# Orbital relaxation, pair relaxation and pair removal

## Problem 1. The frozen hole

**Lecturer:** Take $N$ nonrelativistic electrons, fixed nuclei and a closed-shell Hartree–Fock determinant $\Phi_0$ with canonical spin orbitals of energy $\varepsilon_p$. Indices $i,j,k$ are occupied in $\Phi_0$, $a,b$ are empty, $p,q,r,s$ are general, and $\varepsilon_a>\varepsilon_i$. With the Coulomb repulsion $v$, define

$$\langle pq|rs\rangle=\int\phi_p^*(1)\phi_q^*(2)\,v\,\phi_r(1)\phi_s(2)\,d1\,d2,\qquad \langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle .$$

Put $H(\lambda)=H_0+\lambda(H-H_0)$ with $H_0=\sum_p\varepsilon_pc_p^\dagger c_p$, so that $\lambda$ counts orders and $\lambda=1$ restores $H$. Find the ionization energy and the Fock matrix of the frozen ion $\Phi_k=c_k\Phi_0$.

### Solution

**Lecturer:** Let $h$ be the one-electron part of $H(\lambda)$. At every $\lambda$ the Fock matrix and the energy of $\Phi_0$ are

$$f_{pq}=h_{pq}+\lambda\sum_j\langle pj\|qj\rangle=\varepsilon_p\delta_{pq},\qquad E=\sum_ih_{ii}+\frac\lambda2\sum_{ij}\langle ij\|ij\rangle .$$

Deleting orbital $k$ subtracts $h_{kk}+\lambda\sum_j\langle kj\|kj\rangle=\varepsilon_k$ from $E$. The frozen ionization energy is therefore $-\varepsilon_k$, which is Koopmans' theorem.

**Student:** The orbitals are already optimized. By Brillouin's theorem, changing them gains nothing at first order.

**Lecturer:** They are optimized for the neutral molecule. The ion lacks the term $j=k$, so its Fock matrix is

$$f^+_{pq}=\varepsilon_p\delta_{pq}-\lambda\langle pk\|qk\rangle . \tag{1}$$

The element $f^+_{ai}=-\lambda\langle ka\|ki\rangle$ couples $\Phi_k$ to the single excitation $i\to a$. The excitation $i\to k$ stays uncoupled, because $\langle kk\|ik\rangle=0$.

## Problem 2. Splitting the self-energy

**Lecturer:** On a Hartree–Fock reference the self-energy starts as $\lambda^2\Sigma^{(2)}$. Its diagonal element has a two-hole–one-particle (2h1p) part and a two-particle–one-hole (2p1h) part:

$$\Sigma^{(2)}_{kk}(\omega)=\frac12\sum_{ija}\frac{|\langle ka\|ij\rangle|^2}{\omega+\varepsilon_a-\varepsilon_i-\varepsilon_j}+\frac12\sum_{iab}\frac{|\langle ki\|ab\rangle|^2}{\omega+\varepsilon_i-\varepsilon_a-\varepsilon_b}.$$

The propagator has a pole at $\omega_k=E_0^N-E_k^{N-1}=-I_k$, where $I_k$ is the ionization energy. Assume that no denominator vanishes at $\omega=\varepsilon_k$, and that orbitals degenerate with $k$ differ from it in spin or spatial symmetry. Find $I_k$ through second order, and sort the terms by whether $k$ is one of the two holes.

### Solution

**Lecturer:** Dyson's equation gives

$$I_k=-\varepsilon_k-\lambda^2\Sigma^{(2)}_{kk}(\varepsilon_k)+O(\lambda^3). \tag{2}$$

**Student:** Dyson's equation is a matrix equation with $\omega$ on both sides. You have dropped both features.

**Lecturer:** The shift $\omega_k-\varepsilon_k$ is of order $\lambda^2$, so replacing the argument changes the result at order $\lambda^4$. Off-diagonal elements enter squared, over an orbital-energy difference, again at order $\lambda^4$. Symmetry removes those between degenerate orbitals.

In the 2h1p sum, the term $i=j=k$ vanishes by antisymmetry. The cases $i=k$ and $j=k$ contribute equally and cancel the factor $\tfrac12$, and $\varepsilon_k$ drops out of their denominators. Hence

$$\boxed{\Sigma^{(2)}_{kk}(\varepsilon_k)=\mathrm{ORX}+\mathrm{PRX}+\mathrm{PRM}} \tag{3}$$

with the orbital relaxation, pair relaxation and pair removal terms

$$\mathrm{ORX}=\sum_{i\ne k}\sum_a\frac{|\langle ka\|ki\rangle|^2}{\varepsilon_a-\varepsilon_i},$$

$$\mathrm{PRX}=\frac12\sum_{i,j\ne k}\sum_a\frac{|\langle ka\|ij\rangle|^2}{\varepsilon_k+\varepsilon_a-\varepsilon_i-\varepsilon_j},$$

$$\mathrm{PRM}=\frac12\sum_{iab}\frac{|\langle ki\|ab\rangle|^2}{\varepsilon_k+\varepsilon_i-\varepsilon_a-\varepsilon_b}.$$

Since $\varepsilon_a>\varepsilon_i$, we have $\mathrm{ORX}\ge0$ and $\mathrm{PRM}\le0$, strictly so when some numerator is nonzero. ORX lowers $I_k$ and PRM raises it.

**Student:** PRX comes from the same sum as ORX, so it should be positive too.

**Lecturer:** Its denominator still contains $\varepsilon_k$ and can be negative for a deep hole. A sufficient condition for $\mathrm{PRX}\ge0$ is $\varepsilon_k>2\varepsilon_{\rm HOMO}-\varepsilon_{\rm LUMO}$, where the labels denote the highest occupied and lowest empty orbitals.

## Problem 3. Identifying orbital relaxation

**Student:** So far ORX is a name for part of a sum, and no orbital has relaxed.

**Lecturer:** Then optimize the ion's determinant, following the solution that becomes $\Phi_k$ as $\lambda\to0$. Find the difference of the two self-consistent-field energies, $I_k^{\Delta\rm SCF}$, through second order.

### Solution

**Lecturer:** Replace $\phi_i$ by $\phi_i+\sum_at_{ai}\phi_a$ for $i\ne k$, and normalize the determinant. Mixing with $\phi_k$ has no linear term, since $f^+_{ki}=0$. By (1), the energy changes by

$$\delta E=\sum_{i\ne k}\sum_a\Big[(\varepsilon_a-\varepsilon_i)|t_{ai}|^2-2\lambda\,\mathrm{Re}\big(t_{ai}^*\langle ka\|ki\rangle\big)\Big]+O(\lambda t^2,t^3).$$

Each bracket has its minimum at $t_{ai}=\lambda\langle ka\|ki\rangle/(\varepsilon_a-\varepsilon_i)$. There $\delta E=-\lambda^2\,\mathrm{ORX}$, so

$$I_k^{\Delta\rm SCF}=-\varepsilon_k-\lambda^2\,\mathrm{ORX}+O(\lambda^3). \tag{4}$$

**Student:** That is not self-consistent. The relaxed orbitals change the field that acts on them.

**Lecturer:** That feedback is the term of order $\lambda t^2$. Because $t$ is of order $\lambda$, it enters at $\lambda^3$. Thus ORX is the second-order part of the ΔSCF relaxation energy.

## Problem 4. Identifying the pair terms

**Lecturer:** Apply Rayleigh–Schrödinger perturbation theory to the molecule and to the ion, with the same $H_0$, and recover (3) from the energy difference.

### Solution

**Lecturer:** In the molecule, Brillouin's theorem removes single excitations. The double excitations give a sum of pair energies:

$$E^{(2)}_N=\sum_{i<j}e_{ij},\qquad e_{ij}=\frac12\sum_{ab}\frac{|\langle ij\|ab\rangle|^2}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}.$$

By the Slater–Condon rules and (1), three classes of determinants couple to $\Phi_k$, all with $i,j\ne k$:

| Excitation | Coupling over $\lambda$, up to sign | Excitation energy | Second-order sum |
|---|---|---|---|
| $i\to a$ | $\langle ka\Vert ki\rangle$ | $\varepsilon_a-\varepsilon_i$ | $-\mathrm{ORX}$ |
| $ij\to ka$ | $\langle ka\Vert ij\rangle$ | $\varepsilon_k+\varepsilon_a-\varepsilon_i-\varepsilon_j$ | $-\mathrm{PRX}$ |
| $ij\to ab$ | $\langle ab\Vert ij\rangle$ | $\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$ | $\sum_{i<j;\ i,j\ne k}e_{ij}$ |

Subtracting the ion from the molecule leaves

$$E^{(2)}_N-E^{(2)}_{N-1}=\mathrm{ORX}+\mathrm{PRX}+\sum_{i\ne k}e_{ki}.$$

The last sum equals PRM, which proves (3) independently of the propagator. PRM is the correlation energy of the pairs that are removed with electron $k$.

**Student:** The surviving $e_{ij}$ cancel in the subtraction. What is left for pair relaxation to describe?

**Lecturer:** The excitations $ij\to ka$. The Pauli principle forbids them in the molecule, where $k$ is filled. The hole opens them and changes the correlation energy of the surviving pairs by $-\lambda^2\,\mathrm{PRX}$.

## Problem 5. The $3\sigma_g$ and $1\pi_u$ holes of a model N₂

**Lecturer:** Assume the following model of N₂, with real orbitals, the bond along $z$, and $\mu,\nu\in\{x,y\}$. In order of rising energy, the filled orbitals are $\bar\sigma=2\sigma_u$, $\sigma=3\sigma_g$ and $\pi_\mu=1\pi_u$. The empty ones are $\pi^*_\mu=1\pi_g$ and $\pi'_\mu=2\pi_u$.

For spatial orbitals write $(pq|rs)=\langle pr|qs\rangle$, and assume three interaction parameters:

$$(\pi_\mu\pi_\mu^*|\pi_\nu\pi_\nu^*)=K,\qquad(\sigma\bar\sigma|\pi_\mu\pi_\mu^*)=L,\qquad(\phi\phi|\pi_\mu\pi'_\mu)=M,$$

where $\phi$ is any filled orbital. Integrals related to these by permutation symmetry have the same values, and all others in (3) are set to zero. Find the three terms for each hole.

### Solution

**Student:** Why include $2\pi_u$? The orbitals could relax into the lower-lying $1\pi_g$.

**Lecturer:** Each orbital is even or odd under inversion and under the reflections $x\to-x$ and $y\to-y$. Since $k$ appears twice in $\langle ka\|ki\rangle$, the orbitals $a$ and $i$ must agree in all three parities. No filled orbital matches $1\pi_g$, whereas $1\pi_u$ matches $2\pi_u$.

Define the excitation energies

$$\Delta=\varepsilon_{\pi^*}-\varepsilon_\pi,\qquad\Delta'=\varepsilon_{\pi'}-\varepsilon_\pi,\qquad\Delta_\sigma=\Delta+\varepsilon_\sigma-\varepsilon_{\bar\sigma}.$$

With a $\sigma$ hole, each of the four $\pi$ electrons can relax into its $\pi'$ partner, with coupling $M$. Each can also move to its $\pi^*$ partner while the $\bar\sigma$ electron of the hole's spin fills the hole, with coupling $L$. No retained integral excites a pair containing $\sigma$ into two empty orbitals. Therefore

$$\mathrm{ORX}_\sigma=\frac{4M^2}{\Delta'},\qquad\mathrm{PRX}_\sigma=\frac{4L^2}{\Delta_\sigma},\qquad\mathrm{PRM}_\sigma=0 .$$

With a $\pi$ hole, three $\pi$ electrons remain to relax. Each of them formed a pair of energy $-K^2/(2\Delta)$ with the removed electron. Therefore

$$\mathrm{ORX}_\pi=\frac{3M^2}{\Delta'},\qquad\mathrm{PRX}_\pi=0,\qquad\mathrm{PRM}_\pi=-\frac{3K^2}{2\Delta}.$$

**Student:** You built that asymmetry in. Why can the $\pi$ hole not use $\pi_\mu\to\pi_\mu^*$ for pair relaxation too?

**Lecturer:** That excitation is odd under inversion and even under both reflections. The electron that fills the hole must then have the hole's reflection parities and the opposite inversion parity. For a $\sigma_g$ hole the filled $2\sigma_u$ qualifies. A $\pi_u$ hole needs a filled $\pi_g$ orbital, and the model has none. The remaining contributions to $\mathrm{PRX}_\pi$, such as those from $(\pi_\mu\sigma|\pi_\mu^*\bar\sigma)$, vanish by assumption, as does $\mathrm{PRM}_\sigma$.

## Problem 6. Which ionization energy is lower?

**Lecturer:** Assume orbital energies of −21 eV for $\bar\sigma$, −17 eV for $\sigma$, −16.5 eV for $\pi$, 4 eV for $\pi^*$ and 20 eV for $\pi'$. Assume also $K$ = 3 eV, $L$ = 2.5 eV and $M$ = 2 eV. Order the two ionization energies at $\lambda=1$ with frozen orbitals, with (4), and with (2).

### Solution

**Lecturer:** The excitation energies are $\Delta$ = 20.5 eV, $\Delta'$ = 36.5 eV and $\Delta_\sigma$ = 24.5 eV. The formulas of Problem 5 give:

| Quantity (eV) | $3\sigma_g$ | $1\pi_u$ |
|---|---|---|
| ORX | 0.44 | 0.33 |
| PRX | 1.02 | 0 |
| PRM | 0 | -0.66 |
| $\Sigma^{(2)}_{kk}(\varepsilon_k)$ | 1.46 | -0.33 |
| $I_k$, frozen orbitals | 17.00 | 16.50 |
| $I_k$, second-order ΔSCF | 16.56 | 16.17 |
| $I_k$, all three terms | 15.54 | 16.83 |

With frozen orbitals the $1\pi_u$ ionization energy is the lower one, and it remains so after orbital relaxation. The pair terms reverse the order.

**Student:** Other assumed numbers could undo that reversal.

**Lecturer:** Through second order the splitting is

$$I_\pi-I_\sigma=-(\varepsilon_\pi-\varepsilon_\sigma)+\lambda^2\left[\frac{M^2}{\Delta'}+\frac{4L^2}{\Delta_\sigma}+\frac{3K^2}{2\Delta}\right].$$

For the assumed orbital order, each term in the bracket is positive for any nonzero coupling. The direction of the shift is thus fixed within the model, and the order reverses when the shift exceeds $\varepsilon_\pi-\varepsilon_\sigma$, here 0.50 eV.

Orbital relaxation contributes 0.11 eV to the bracket, pair relaxation 1.02 eV and pair removal 0.66 eV. The two second-order levels cross at $\lambda$ = 0.53. For this model, truncated at second order and evaluated at $\lambda=1$, the $3\sigma_g$ ionization energy lies 1.29 eV below that of $1\pi_u$.

The two levels cross once the pair terms are included, because pair relaxation steepens the fall of the $3\sigma_g$ ionization energy while pair removal turns that of $1\pi_u$ upward. With orbital relaxation alone, both fall and keep their frozen-orbital order up to $\lambda=1$. The curves show $I_k$ against $\lambda$ from (2) and (4), with the orbital energies, $K$, $L$ and $M$ held at their assumed values.

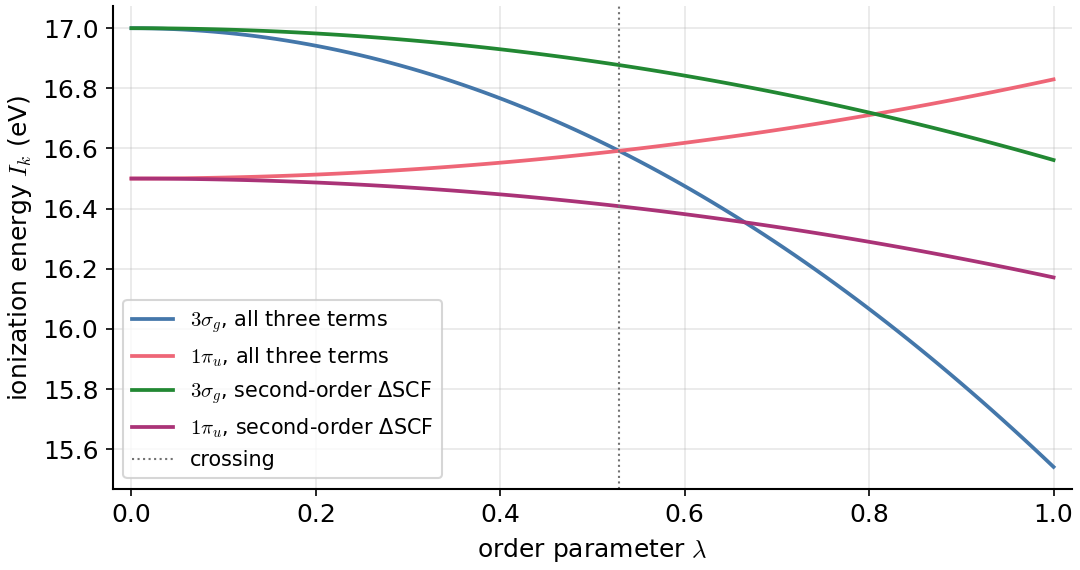

